# Three hundred collisions that count as one

Electrons confined to a thin layer at a semiconductor interface are scattered by charged impurities a distance $d$ behind that interface. The curves come from a low-temperature model with values close to those of a gallium arsenide structure and randomly placed impurities. "Screened" means that the layer's other electrons shift to weaken the impurities' field; the unscreened curve leaves this out, for comparison only.

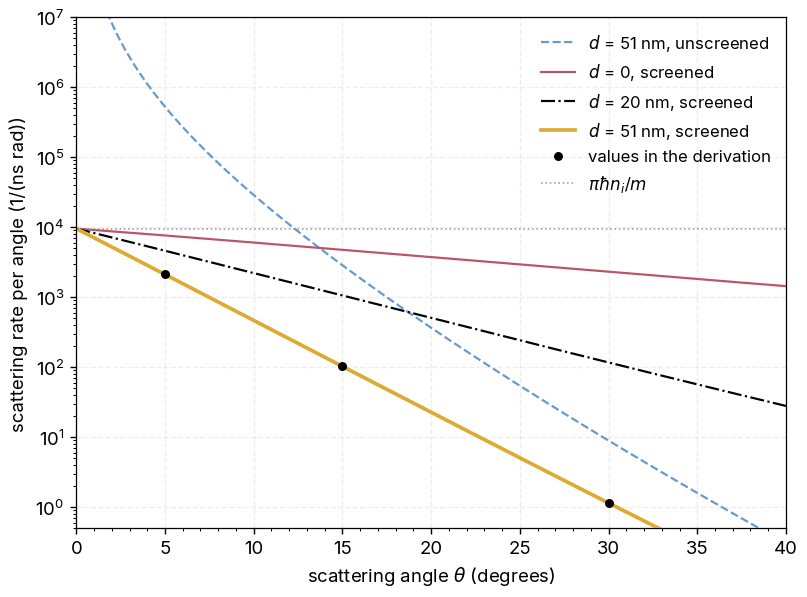

**1. Why do the three screened curves start at the same point, although $d$ differs?**

Deflection by an angle $\theta$ requires a ripple in the impurities' field with wavenumber $q = 2k_F\sin(\theta/2)$, where $k_F = 0.144\ \mathrm{nm^{-1}}$ is the electrons' own wavenumber. A ripple fades with distance, which multiplies the scattering rate by $e^{-2qd}$. At $\theta = 0$, $q = 0$ and this factor is 1 for any $d$: infinitely long ripples do not fade.

**2. Can you recover the 20 nm of the black dash-dotted curve without the legend's value?**

Yes, by comparing it with the red curve, for which $d = 0$. Everything except the fading factor cancels in their ratio. At 30° the red curve reads about 2300 and the black about 120, a ratio of 19. There $q = 0.0745\ \mathrm{nm^{-1}}$, so

$$d = \frac{\ln 19}{2 \times 0.0745\ \mathrm{nm^{-1}}} \approx 20\ \mathrm{nm}.$$

**3. Which deflections does screening suppress most?**

Compare the blue dashed and yellow curves, both for 51 nm. At 5° they differ by a factor of about 250; at 30°, by only about 8. The rate goes as the square of the field's strength, so screening weakens the ripples themselves about 16-fold and 3-fold. The electrons cancel long, gentle ripples well and short ones poorly. Without screening, the rate would shoot up towards zero angle, as the blue curve does.

**4. On the yellow curve, how many collisions does it take to do the damage of one that wipes out an electron's forward motion?**

A deflection by $\theta$ removes a fraction $1-\cos\theta \approx \theta^2/2$ of the forward motion, so we need the average of $\theta^2/2$.

The yellow line is nearly straight on a logarithmic scale, so the rate falls as $e^{-\theta/\theta_0}$. From 0° to 15° it drops from about 9500 to 100, a factor of 95, which gives

$$\theta_0 = \frac{15°}{\ln 95} \approx 3.3° \approx 0.0575\ \mathrm{rad}.$$

For an exponential distribution the average of $\theta^2$ is $2\theta_0^2$. The average loss is therefore $\theta_0^2 \approx 0.0033$, or one part in 300. The full calculation, using the exact curve and $1-\cos\theta$, also gives 300.

So an electron can collide very often and still carry current well. Counting collisions tells you little about resistance until you know their angles.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
